# Hard-axis null state of an epitaxial Fe island

## Problem

Three Fe islands, numbered 1, 2 and 3, lie on GaAs(001). Each stores a bit as magnetisation along $+x$ or $-x$, its long axis. A clock field along $y$ turns the magnetisation to the in-plane hard axis of the shape anisotropy. This *null state* carries neither bit value. It has to survive with the clock off until a signal field along $x$ selects the bit.

**Model.**

- Each island is a uniformly magnetised ellipsoid, with magnetisation $M_s\mathbf m$ and $|\mathbf m|=1$. Its semi-axes are $a_x=R\sqrt r$, $a_y=R/\sqrt r$ and $a_z$, with aspect ratio $r>1$.
- The cube axes of the crystal lie along $x$, $y$, $z$. The cubic anisotropy energy density is $K_b(m_x^2m_y^2+m_y^2m_z^2+m_z^2m_x^2)$ with $K_b>0$. The substrate fixes this orientation and adds no energy term.
- Units are SI. An applied in-plane field $\mathbf B=\mu_0\mathbf H$ adds the energy density $-M_s\mathbf B\cdot\mathbf m$.
- $M_s=n\mu$, with atomic density $n$ and moment per atom $\mu$. Both $M_s$ and $K_b$ are taken to hold at the working temperature.
- Thermal escape over a barrier $\Delta E$ has the Arrhenius rate $f_0\exp(-\Delta E/k_BT)$, with the same $f_0$ for each exit.
- Threshold fields are defined without thermal activation. The magnetisation follows its local minimum and, when that vanishes, settles in the next minimum downhill.

**Data.** All numerical results belong to this model with its assumed parameters.

| Quantity | Value | Status |
|---|---|---|
| Spin moment per Fe atom, $\mu$ | 2.13 $\mu_B$ | compiled value (Ekholm 2018) |
| Atomic density $n$ | 8.5 × 10²⁸ m⁻³ | assumed |
| Cubic constant $K_b$ | 50 kJ/m³ | assumed |
| Attempt frequency $f_0$ | 10⁹ s⁻¹ | assumed |
| Mean radius $R$ | 50 nm | given |
| Vertical semi-axis $a_z$ | 2 nm | given |
| Aspect ratios $r$ of islands 1, 2, 3 | 1.1, 1.3, 2.5 | given |
| Temperature $T$ | 300 K | given |
| Hold time $t_h$ | 10 ns | given |
| Error budget $\varepsilon$ | 10⁻¹² | given |

**Tasks.**

(a) Reduce the energy to a function of the in-plane angle and find the uniaxial constant $K_u$ of each island.

(b) Find the condition for a metastable null state and its escape barrier.

(c) With $\Gamma$ the total escape rate, which islands meet $\Gamma t_h\le\varepsilon$? What is the largest allowed $K_u$?

(d) Find the clock field that sets the null state and the signal field that tips it.

(e) Does island 1 meet the budget in a stray field of 2 mT along $x$? In one of 4 mT?

## Solution

### (a) Energy as a function of one angle

The volume is independent of $r$:

$V=\tfrac{4\pi}{3}R^2a_z$ = 2.09 × 10⁴ nm³ = 2.09 × 10⁻²³ m³.

The magnetisation and the magnetostatic energy scale are

$M_s$ = (8.5 × 10²⁸ m⁻³)(1.98 × 10⁻²³ J/T) = 1.68 × 10⁶ A/m,

$K_d=\tfrac12\mu_0M_s^2$ = 1770 kJ/m³.

A uniformly magnetised ellipsoid has the demagnetising energy density $K_d\sum_iN_im_i^2$, where

$$N_i=\frac{a_xa_ya_z}{2}\int_0^\infty\frac{dq}{(a_i^2+q)\sqrt{(a_x^2+q)(a_y^2+q)(a_z^2+q)}},\qquad \sum_iN_i=1 .$$

Eliminate $m_x^2=1-m_y^2-m_z^2$ and drop the constant. The shape term becomes $K_um_y^2+K_pm_z^2$, with

$$K_u=K_d(N_y-N_x),\qquad K_p=K_d(N_z-N_x).$$

Since $a_y<a_x$, the integrand of $N_y$ exceeds that of $N_x$, so $K_u>0$.

Measure the azimuth $\theta$ from the easy axis $x$. For $m_z=0$ the cubic term is $K_b\cos^2\theta\sin^2\theta$, and the zero-field energy density is

$$e(\theta)=K_u\sin^2\theta+\frac{K_b}{4}\sin^2 2\theta . \tag{1}$$

**Paths out of the plane.** Put $w=m_z^2$ and $s=\sin^2\theta$, so that $m_x^2=(1-w)(1-s)$ and $m_y^2=(1-w)s$. Tilting at fixed $\theta$ changes the zero-field energy density by

$$w\left[K_p-K_us+K_b(1-w)-K_b(2-w)s(1-s)\right]\ \ge\ w\left[K_p-K_u-\tfrac12K_b\right],$$

where $s\le1$ and $s(1-s)\le\tfrac14$ were used. The field term falls by at most $M_s|B|(1-\sqrt{1-w})\le M_s|B|w$. Tilting therefore raises the energy at every azimuth if

$$|B|<B_{\rm lim}=\frac{K_p-K_u-K_b/2}{M_s}.$$

Under this condition each local minimum of the in-plane energy is also a local minimum on the sphere, and no path over the sphere has a lower peak energy than its projection onto the in-plane circle. Barriers then follow from the in-plane energy.

Numerical integration gives:

| Island | $N_x$ | $N_y$ | $N_z$ | $K_u$ (kJ/m³) | $B_{\rm lim}$ (mT) |
|---|---|---|---|---|---|
| 1 | 0.02783 | 0.03204 | 0.9401 | 7.45 | 943 |
| 2 | 0.02446 | 0.03603 | 0.9395 | 20.5 | 938 |
| 3 | 0.01395 | 0.05446 | 0.9316 | 71.8 | 910 |

All three limits are positive, and the fields in (d) and (e) lie below them.

### (b) Metastability and barrier

Differentiate (1):

$$e'(\theta)=\sin2\theta\,(K_u+K_b\cos2\theta),\qquad e''(\theta)=2K_u\cos2\theta+2K_b\cos4\theta .$$

The bit states $\theta=0,\pi$ have $e=0$ and $e''=2(K_b+K_u)>0$. They are the global minima, since (1) is non-negative. The null state $\theta=\pi/2$ is stationary, with $e=K_u$ and $e''=2(K_b-K_u)$.

To include the case of zero curvature, set $u=\cos\theta$ and $D=K_b-K_u$. Then (1) reads

$$e=K_u+Du^2-K_bu^4, \tag{2}$$

with the null state at $u=0$.

- For $D\le0$, $e-K_u=u^2(D-K_bu^2)$ is negative at every $u\ne0$. The null state is a maximum in the plane; at $D=0$ it is a quartic one.
- For $D>0$, $e-K_u$ is positive at small $u\neq 0$. The null state is a local minimum, lying $K_uV$ above the bit states.

Hence the null state is metastable if and only if

$$\boxed{K_b>K_u}$$

For $D>0$, complete the square in (2):

$$e=K_u+\frac{D^2}{4K_b}-K_b\left(u^2-\frac{D}{2K_b}\right)^2 .$$

The maxima lie at $u^2=D/2K_b$, that is, at $\cos2\theta^*=-K_u/K_b$. Two of them flank the null state, at $\theta^*$ and $\pi-\theta^*$, and they are equally high. Subtracting the null-state energy and multiplying by $V$ gives the escape barrier

$$\boxed{\Delta E_0=\frac{V(K_b-K_u)^2}{4K_b}} \tag{3}$$

Seen from a bit state, the same maximum has the height

$$\Delta E_{\rm bit}=\Delta E_0+K_uV=\frac{V(K_b+K_u)^2}{4K_b}.$$

For island 1, $D$ = 42.6 kJ/m³ and

$\Delta E_0$ = (2.09 × 10⁻²³ m³)(4.26 × 10⁴ J/m³)² / (4 × 50000 J/m³) = 1.90 × 10⁻¹⁹ J = 1.18 eV.

With $k_BT$ = 4.14 × 10⁻²¹ J, define the stability factor $\Delta=\Delta E_0/k_BT$.

| Island | $K_u/K_b$ | $\theta^*$ (degrees) | $\Delta E_0$ (eV) | $\Delta$ | $\Delta E_{\rm bit}/k_BT$ |
|---|---|---|---|---|---|
| 1 | 0.149 | 49.3 | 1.18 | 45.8 | 83.4 |
| 2 | 0.410 | 57.1 | 0.569 | 22.0 | 126 |

Island 3 has $K_u/K_b$ = 1.44, which exceeds 1. It has no metastable null state, and (3) does not apply to it.

### (c) Thermal loss during the hold time

There are two exits, one towards each bit:

$$\Gamma=2f_0e^{-\Delta}.$$

The probability of an escape within $t_h$ is $1-e^{-\Gamma t_h}\le\Gamma t_h$, so the budget bounds this probability by $\varepsilon$. The condition $\Gamma t_h\le\varepsilon$ is equivalent to

$$\Delta\ge\Delta_{\rm req}=\ln\frac{2f_0t_h}{\varepsilon}.$$

Here $2f_0t_h$ = 2(10⁹ s⁻¹)(1.00 × 10⁻⁸ s) = 20, which gives $\Delta_{\rm req}$ = 30.6.

| Island | $\Gamma$ (s⁻¹) | $\Gamma t_h$ | Budget |
|---|---|---|---|
| 1 | 2.6 × 10⁻¹¹ | 2.6 × 10⁻¹⁹ | met |
| 2 | 0.55 | 5.5 × 10⁻⁹ | missed |

Island 2 is metastable but too short-lived for the budget.

Insert (3) into $\Delta\ge\Delta_{\rm req}$ and take the root with $D>0$:

$$K_u\le K_{u,\max}=K_b-2\sqrt{\frac{K_b\,k_BT\,\Delta_{\rm req}}{V}} . \tag{4}$$

With $k_BT\Delta_{\rm req}/V$ = 6.06 kJ/m³,

$K_{u,\max}$ = 50 kJ/m³ − 34.8 kJ/m³ = 15.2 kJ/m³.

This lies between the values of $K_u$ for islands 1 and 2. The right side of (4) is positive when

$V>4k_BT\Delta_{\rm req}/K_b$ = 1.01 × 10⁴ nm³.

Below this volume no aspect ratio meets the budget.

### (d) Clock field and tipping field

Both problems have the same form. Up to a constant, the energy density is

$$g(\zeta)=K\zeta^2-K_b\zeta^4-M_sB\zeta , \tag{5}$$

with the initial state at $\zeta=0$ and the target at $\zeta=1$:

- Clocking from $\theta=0$, field along $y$: $\zeta=\sin\theta$ and $K=K_b+K_u$, from (1).
- Tipping from $\theta=\pi/2$, field along $x$: $\zeta=u$ and $K=K_b-K_u$, from (2).

Equilibrium requires $M_sB=2K\zeta-4K_b\zeta^3$. For $\zeta\ge0$ the right side is largest at

$$\zeta_0=\sqrt{\frac{K}{6K_b}},$$

where it equals $\tfrac43K\zeta_0=8K_b\zeta_0^3$. For islands 1 and 2, $0<K<2K_b$ in both problems, so $\zeta_0<1$.

At this field the occupied minimum merges with the neighbouring maximum. At a larger field $g'<0$ throughout $0\le\zeta\le1$, and the magnetisation runs to the target. The thresholds are

$$B_{\rm clk}=\frac{8K_b}{M_s}\left(\frac{K_b+K_u}{6K_b}\right)^{3/2},\qquad B_{\rm tip}=\frac{8K_b}{M_s}\left(\frac{K_b-K_u}{6K_b}\right)^{3/2}. \tag{6}$$

In a clock field $B\ge0$ the curvature at $\theta=\pi/2$ is $2D+M_sB>0$. The null state thus stays a minimum while the clock is ramped to zero.

Since (J/m³)/(A/m) = T, the prefactor is

$8K_b/M_s$ = 8(50000 J/m³)/(1.68 × 10⁶ A/m) = 238 mT.

| Island | $B_{\rm clk}$ (mT) | $B_{\rm tip}$ (mT) |
|---|---|---|
| 1 | 20.0 | 12.7 |
| 2 | 27.1 | 7.35 |

Write $u_0=\sqrt{D/6K_b}$ for the value of $\zeta_0$ in the tipping problem. Then (3) becomes $\Delta E_0=9K_bVu_0^4$. Eliminating $u_0$ from (6),

$$B_{\rm tip}=\frac{8K_b}{M_s}\left(\frac{\Delta E_0}{9K_bV}\right)^{3/4}.$$

At fixed $K_b$, $M_s$ and $V$, a higher barrier demands a larger signal. An island of this volume that meets the budget has $B_{\rm tip}$ of at least 9.41 mT, the value at $\Delta E_0=\Delta_{\rm req}k_BT$.

### (e) Barrier in a stray field

Let $h=B/B_{\rm tip}$ with $|h|<1$, and $\eta=u/u_0$. Using $D=6K_bu_0^2$ and $M_sB_{\rm tip}=8K_bu_0^3$, (5) becomes

$$g=K_bu_0^4\,(6\eta^2-\eta^4-8h\eta).$$

Stationary points obey $3\eta-\eta^3=2h$. The substitution $\eta=2\sin\psi$ turns this into $\sin3\psi=h$. With $\chi=\tfrac13\arccos h$, which lies between $0$ and $\pi/3$, two of the roots are

$$\eta_\pm=2\sin\left(\frac{\pi}{6}\pm\chi\right).$$

The curvature is proportional to $1-\eta^2$. So $\eta_-$, with $|\eta_-|<1$, is the displaced null state, and $\eta_+$, with $1<\eta_+<2$, is the maximum towards $+x$. This maximum corresponds to a real angle because $2u_0<1$.

Eliminate $h$ by the stationarity condition. At either root,

$$g=3K_bu_0^4\left[(\eta_\pm^2-1)^2-1\right],\qquad \eta_\pm^2-1=1-\cos2\chi\pm\sqrt3\sin2\chi .$$

The two squares differ by $4\sqrt3\,(1-\cos2\chi)\sin2\chi=16\sqrt3\sin^3\chi\cos\chi$. With $\Delta E_0=9K_bVu_0^4$, the barrier towards $+x$ is

$$\Delta E(h)=\Delta E_0\,F(h),\qquad F(h)=\frac{16}{\sqrt3}\sin^3\chi\cos\chi . \tag{7}$$

At $h=0$, $\chi=\pi/6$ and $F=1$, which recovers (3). As $h\to1$, $\chi\to0$ and the barrier vanishes, in agreement with (6).

The energy is unchanged under $(\eta,h)\to(-\eta,-h)$, so the barrier towards $-x$ is $\Delta E_0F(-h)$. The total rate is

$$\Gamma=f_0\left[e^{-\Delta\,F(h)}+e^{-\Delta\,F(-h)}\right].$$

For island 1, with $\Delta$ = 45.8 and $B_{\rm tip}$ = 12.7 mT:

| $B$ (mT) | $h$ | $\Delta\,F(h)$ | $\Delta\,F(-h)$ | $\Gamma t_h$ | Budget |
|---|---|---|---|---|---|
| 2 | 0.157 | 35.2 | 57.4 | 5.1 × 10⁻¹⁵ | met |
| 4 | 0.314 | 25.7 | 69.9 | 6.9 × 10⁻¹¹ | missed |

Island 1 holds its null state within the budget at 2 mT. At 4 mT, less than half its tipping field, the state is still metastable, but thermal escape exceeds the budget.

The stray field $B$ is varied in the figure, which shows $\Gamma t_h$ from the barriers (7) for islands 1 and 2 at $T$ = 300 K and $t_h$ = 10 ns. The loss of island 1 rises steeply as the barrier towards $+x$ falls, and it crosses the budget at about 3.1 mT, between the two marked fields and far below its tipping field of 12.7 mT. Island 2 misses the budget already at zero field.

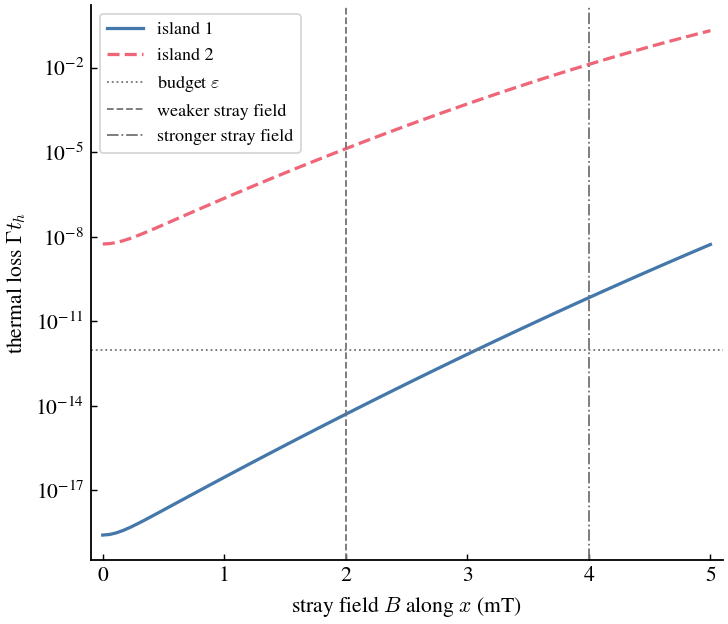

